# Second cumulant correction to the free energy

## Premises and conventions

A particle of mass $M$ moves on a line and is in canonical equilibrium at temperature $T$, with $\beta=1/(k_BT)$. Its potential is

$$V(x)=\tfrac12Kx^2+\Delta V(x),\qquad K=M\omega^2>0 .$$

The perturbation $\Delta V$ is a real polynomial such that $\tfrac12Kx^2+s\,\Delta V$ confines the particle for every $0\le s\le1$. The partition function is the imaginary-time path integral over closed paths, $x(0)=x(\beta\hbar)$:

$$Z=e^{-\beta F}=\oint\mathcal Dx\;e^{-(S_0+\Delta S)/\hbar},$$

$$S_0=\int_0^{\beta\hbar}d\tau\,\frac M2\left(\dot x^2+\omega^2x^2\right),\qquad \Delta S=\int_0^{\beta\hbar}d\tau\,\Delta V(x(\tau)).$$

We abbreviate

$$y=\frac{\beta\hbar\omega}{2},\qquad c=\coth y,\qquad \ell^2=\frac{\hbar}{2\omega M}=\frac{1}{2}\frac{\hbar\omega}{K}.$$

The reference oscillator has levels $\hbar\omega(n+\tfrac12)$, whose geometric sum gives $Z_0=1/(2\sinh y)$. Its free energy, internal energy and heat capacity are therefore

$$F_0=k_BT\ln(2\sinh y),\qquad U_0=\frac{\hbar\omega}{2}\,c,\qquad C_0=k_B\frac{y^2}{\sinh^2y}.\tag{1}$$

## Step 1: expand the logarithm

Let $\langle\cdots\rangle_s$ be the normalised average over paths with weight $e^{-(S_0+s\Delta S)/\hbar}$, and define

$$W(s)=\ln\left\langle e^{-s\Delta S/\hbar}\right\rangle_0 .$$

Then $W(0)=0$ and $Z=Z_0e^{W(1)}$, so $F=F_0-W(1)/\beta$. Each derivative with respect to $s$ brings down a factor $-\Delta S/\hbar$. In the second derivative the normalisation of the average is differentiated too:

$$W'(s)=-\frac{\langle\Delta S\rangle_s}{\hbar},\qquad W''(s)=\frac{\langle\Delta S^2\rangle_s-\langle\Delta S\rangle_s^2}{\hbar^2}.$$

The $n$th cumulant is defined as $\langle\Delta S^n\rangle_c=(-\hbar)^nW^{(n)}(0)$, with derivatives taken from $s>0$. The Taylor expansion of $W$ about $s=0$, evaluated at $s=1$, gives

$$\boxed{F=F_0+\frac{\langle\Delta S\rangle_0}{\beta\hbar}-\frac{\langle\Delta S^2\rangle_c}{2\beta\hbar^2}+\cdots}\tag{2}$$

with

$$\langle\Delta S^2\rangle_c=\left\langle\left(\Delta S-\langle\Delta S\rangle_0\right)^2\right\rangle_0 .$$

We call the two correction terms $F_1$ and $F_2$.

## Step 2: the sign of the second cumulant

The path weight is positive and $\Delta S$ is real. Hence $\hbar^2W''(s)$ is the variance of a real quantity and cannot be negative. It follows that $F_2\le0$: **the second cumulant lowers the first-order estimate** unless $\Delta S$ has zero variance.

Taylor's theorem with integral remainder gives, in addition,

$$F=F_0+F_1-\frac1\beta\int_0^1ds\,(1-s)\,W''(s)\;\le\;F_0+F_1 .$$

This is the Jensen–Feynman variational bound. The term $F_2$ results from replacing $W''(s)$ by $W''(0)$ in the remainder.

The replacement does not preserve the bound. Take $\Delta V=\tfrac12\kappa Kx^2$ with $\kappa>-1$ in the classical limit, where $Z\propto\int dx\,e^{-\beta V}$. The Gaussian integral gives $F-F_0=\tfrac12k_BT\ln(1+\kappa)$, and $F_1+F_2$ consists of its first two Taylor terms. Thus

$$F-(F_0+F_1+F_2)=\tfrac12k_BT\left[\ln(1+\kappa)-\kappa+\tfrac12\kappa^2\right].$$

The bracket vanishes at $\kappa=0$ and has derivative $\kappa^2/(1+\kappa)\ge0$, so it has the sign of $\kappa$. The second-order estimate can therefore lie on either side of $F$.

## Step 3: the harmonic correlation function

Expand a closed path as $x(\tau)=\sum_mx_me^{-i\nu_m\tau}$, with $\nu_m=2\pi m/(\beta\hbar)$, integer $m$ and $x_{-m}=x_m^*$. The reference action becomes

$$S_0=\frac{\beta\hbar M}{2}\sum_m(\nu_m^2+\omega^2)\,|x_m|^2 .$$

The modes are independent Gaussian variables with zero mean and $\langle|x_m|^2\rangle_0=1/[\beta M(\nu_m^2+\omega^2)]$. Therefore

$$G(\tau)\equiv\langle x(\tau)x(0)\rangle_0=\frac1{\beta M}\sum_m\frac{e^{-i\nu_m\tau}}{\nu_m^2+\omega^2}.$$

Applying $M(-\partial_\tau^2+\omega^2)$ term by term gives $\hbar$ times the periodic delta function. So $G$ is periodic, obeys $G''=\omega^2G$ inside the interval, and its slope jumps by $-\hbar/M$ at $\tau=0$. The function with these properties is

$$G(\tau)=\ell^2\,\frac{\cosh(\omega\tau-y)}{\sinh y},\qquad 0\le\tau\le\beta\hbar .\tag{3}$$

Its slope jump is $-2\omega\ell^2=-\hbar/M$, as required, and $G(0)=\ell^2c$.

Because the weight is Gaussian with zero mean, Wick's theorem applies. The average of an odd number of factors $x$ vanishes, and that of an even number is the sum over all pairings, each pair contributing one $G$.

## Step 4: order the cubic and quartic terms

From here on,

$$\Delta V=g_3x^3+g_4x^4,\qquad g_4>0,\qquad g_3^2<2g_4K .$$

To count orders, replace $g_3$ by $\lambda g_3$ and $g_4$ by $\lambda^2g_4$. Completing the square shows that, for every real $\lambda$,

$$V=x^2\left(\tfrac12K+\lambda g_3x+\lambda^2g_4x^2\right)\ge\tfrac12\left(K-\frac{g_3^2}{2g_4}\right)x^2 .$$

The last bracket is positive by assumption, so $x=0$ is the global minimum. Each $\lambda$ derivative of the path weight is then bounded by a polynomial in the path times a fixed Gaussian weight. Hence $F$ is smooth in $\lambda$ and Taylor's theorem applies at fixed $T$.

Reversing the sign of $\lambda$ is equivalent to $x\to-x$, which leaves $Z$ unchanged, so $F$ is even in $\lambda$. The $n$th cumulant contains $n$ factors of $\Delta V$ and starts at order $\lambda^n$ or higher. Two terms remain at order $\lambda^2$: the $g_4$ part of $F_1$ and the $g_3^2$ part of $F_2$.

The $g_3g_4$ part of $F_2$ is an odd moment and vanishes. Its $g_4^2$ part is of order $\lambda^4$, like the $g_3^2g_4$ and $g_3^4$ parts of the next two cumulants. We drop order $\lambda^4$, let $F_2$ denote the $g_3^2$ part, and set $\lambda=1$.

## Step 5: evaluate the cumulants

**First cumulant.** Four factors have three pairings, so $\langle x^4\rangle_0=3G(0)^2$, while $\langle x^3\rangle_0=0$. The time integral cancels the factor $1/(\beta\hbar)$:

$$F_1=3g_4\ell^4c^2 .\tag{4}$$

**Second cumulant.** The cubic term has zero mean, so its variance equals its second moment. The six factors in $x^3(\tau)\,x^3(\tau')$ have fifteen pairings. In $3\times3=9$ of them one pair links the two times and the other factors pair at equal times. In the remaining $3!=6$, all three pairs link the two times:

$$\langle x^3(\tau)\,x^3(\tau')\rangle_0=9\,G(0)^2\,G(\tau-\tau')+6\,G(\tau-\tau')^3 .$$

Since $G$ is periodic, the double time integral equals $\beta\hbar$ times a single one, and

$$F_2=-\frac{g_3^2}{2\hbar}\int_0^{\beta\hbar}d\tau\left[9\,G(0)^2\,G(\tau)+6\,G(\tau)^3\right].$$

Insert Eq. (3) and substitute $z=\omega\tau-y$, which runs from $-y$ to $y$. The antiderivative of $\cosh^3z$ is $\sinh z+\tfrac13\sinh^3z$, and $1/\sinh^2y=c^2-1$. This gives

$$\int_0^{\beta\hbar}G\,d\tau=\frac{2\ell^2}{\omega},\qquad \int_0^{\beta\hbar}G^3\,d\tau=\frac{2\ell^6}{\omega}\left(c^2-\frac23\right).$$

The two contributions add up to $(2\ell^6/\omega)(9c^2+6c^2-4)$, so

$$F_2=-\frac{g_3^2\ell^6}{\hbar\omega}\left(15c^2-4\right).\tag{5}$$

Since $c>1$, this is negative for $g_3\ne0$, in agreement with Step 2.

Add Eqs. (4) and (5), and use $\ell^2=\tfrac12\hbar\omega/K$ and $\ell^2c=U_0/K$. The shift $\Delta F=F-F_0$, to order $g_4$ and $g_3^2$, is

$$\boxed{\Delta F=A\,U_0^2+\frac{1}{2}\frac{g_3^2(\hbar\omega)^2}{K^3},\qquad A=\frac{3g_4}{K^2}-\frac{15}{2}\frac{g_3^2}{K^3}}\tag{6}$$

## Step 6: the two limits

**Zero temperature.** As $T\to0$, $c\to1$ and the free energy becomes the ground-state energy. Equations (4) and (5) give

$$\Delta E_0=3g_4\ell^4-\frac{11g_3^2\ell^6}{\hbar\omega}\;\xrightarrow{\;\hbar=M=1\;}\;\frac{3g_4}{4\omega^2}-\frac{11g_3^2}{8\omega^4}.$$

Rayleigh–Schrödinger perturbation theory confirms the coefficient of the cubic contribution. The operator $x^3$ connects the ground state to levels 1 and 3, with matrix elements $3\ell^3$ and $\sqrt6\,\ell^3$. The second-order sum is therefore $-(9/1+6/3)\,g_3^2\ell^6/(\hbar\omega)$.

**Classical limit.** As $\hbar\to0$ at fixed $T$, $U_0\to k_BT$ and the second term of Eq. (6) vanishes:

$$\Delta F=(k_BT)^2\left[\frac{3g_4}{K^2}-\frac{15}{2}\frac{g_3^2}{K^3}\right].$$

This equals $g_4\langle x^4\rangle_0-\tfrac12\beta g_3^2\langle x^6\rangle_0$, evaluated with the Boltzmann moments $\langle x^4\rangle_0=3(k_BT/K)^2$ and $\langle x^6\rangle_0=15(k_BT/K)^3$.

## Step 7: the heat capacity

For a temperature-independent potential, $\Delta C=-T\,\partial_T^2\Delta F$. The constant in Eq. (6) drops out, leaving the derivative of $A(\hbar\omega/2)^2c^2$. Because $y\propto1/T$, we have $T^2\partial_T^2=y^2\partial_y^2+2y\,\partial_y$. The derivatives needed are

$$\partial_yc^2=-\frac{2c}{\sinh^2y},\qquad \partial_y^2c^2=\frac{6c^2-2}{\sinh^2y}.$$

With $\hbar\omega/2=y\,k_BT$ they give

$$\frac{\Delta C}{k_B}=-2\phi(y)\,Ak_BT,\qquad \phi(y)=\frac{y^3\left[y(3c^2-1)-2c\right]}{\sinh^2y}.\tag{7}$$

The function $\phi$ tends to 1 as $y\to0$, so the classical correction is linear in $T$. It is positive for all $y>0$, because $c>1$ and $yc>1$ imply $y(3c^2-1)>2yc^2>2c$. The quartic term therefore reduces the heat capacity and the cubic term raises it. The net correction is positive when $g_3^2>\tfrac25Kg_4$.

## Numerical illustration: a model iodine vapour

Consider a model halogen process gas of I₂-like molecules, each with two atoms of mass 127 amu, so that $M$ is half that mass. We take the gas to be ideal and the vibration to be uncoupled from rotation. The molecular partition function then factorises, and Eq. (7) is the anharmonic heat capacity per molecule.

For the bond potential we take the Taylor polynomial, through $x^4$, of the Morse function $D(1-e^{-ax})^2$:

$$K=2a^2D,\qquad g_3=-Da^3,\qquad g_4=\tfrac7{12}Da^4 .$$

The premise of Step 4 holds, since $g_3^2/(2g_4K)=3/7$. Equations (6) and (7) become

$$A=\frac{7}{16D}-\frac{15}{16D}=-\frac1{2D},\qquad \frac{\Delta C}{k_B}=\left(-\frac78+\frac{15}8\right)\frac{k_BT}{D}\,\phi(y).$$

In each sum the first term comes from the first cumulant and the second from the second cumulant.

We assume $D$ = 2 eV and $a$ = 15 nm⁻¹, so the numbers below are the model's and not measured properties of iodine. The vibrational quantum is $\hbar\omega$ = 24.3 meV. At $T$ = 300 K this gives $y$ = 0.471 and $\phi$ = 1.009, and Eqs. (1), (4), (5) and (7) yield the following values per molecule.

| Contribution | Free energy (meV) | Heat capacity ($k_B$) |
|---|---|---|
| Harmonic reference | −0.609 | 0.929 |
| First cumulant, $g_4$ | 0.168 | −0.0114 |
| Second cumulant, $g_3^2$ | −0.342 | 0.0244 |
| Both corrections | −0.174 | 0.0130 |

To check the truncation, we diagonalise the same quartic Hamiltonian in the lowest 50 oscillator states and compute $C=k_B\beta^2(\langle E^2\rangle-\langle E\rangle^2)$ from the lowest 30 levels. This includes the higher orders in $\lambda$ and gives $(C-C_0)/k_B$ = 0.0118, which is 0.90 times the value from Eq. (7). With the couplings scaled down by $\lambda$ = 0.1, the ratio becomes 0.9993, closer to 1 as Step 4 requires.

How well does Eq. (7) hold at other temperatures? The figure shows the two cumulant contributions to $\Delta C/k_B$, their sum and the result of the diagonalisation against $T$, at full coupling ($\lambda=1$) with $D$ = 2 eV and $a$ = 15 nm⁻¹. The two contributions have opposite signs, freeze out at low temperature and become linear in $T$ in the classical regime, where their sum increasingly overestimates the diagonalisation result as the higher orders gain weight.

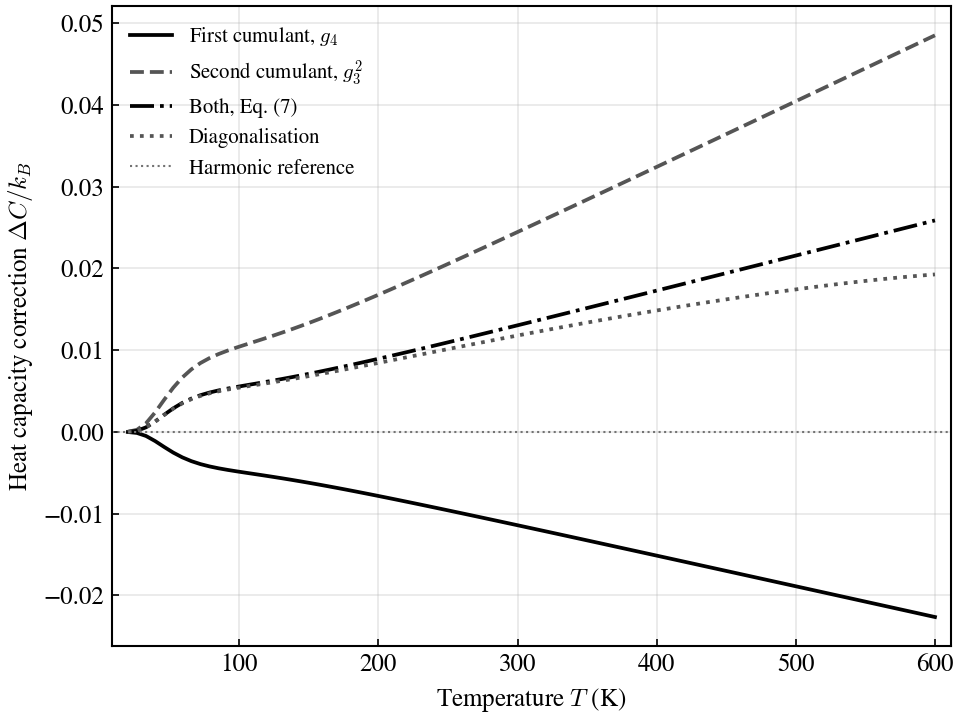

The first cumulant alone thus gives the wrong sign for the anharmonic heat capacity of this model. The second cumulant outweighs it by the factor 15/7, and together they raise the vibrational heat capacity by 1.4 % above its harmonic value.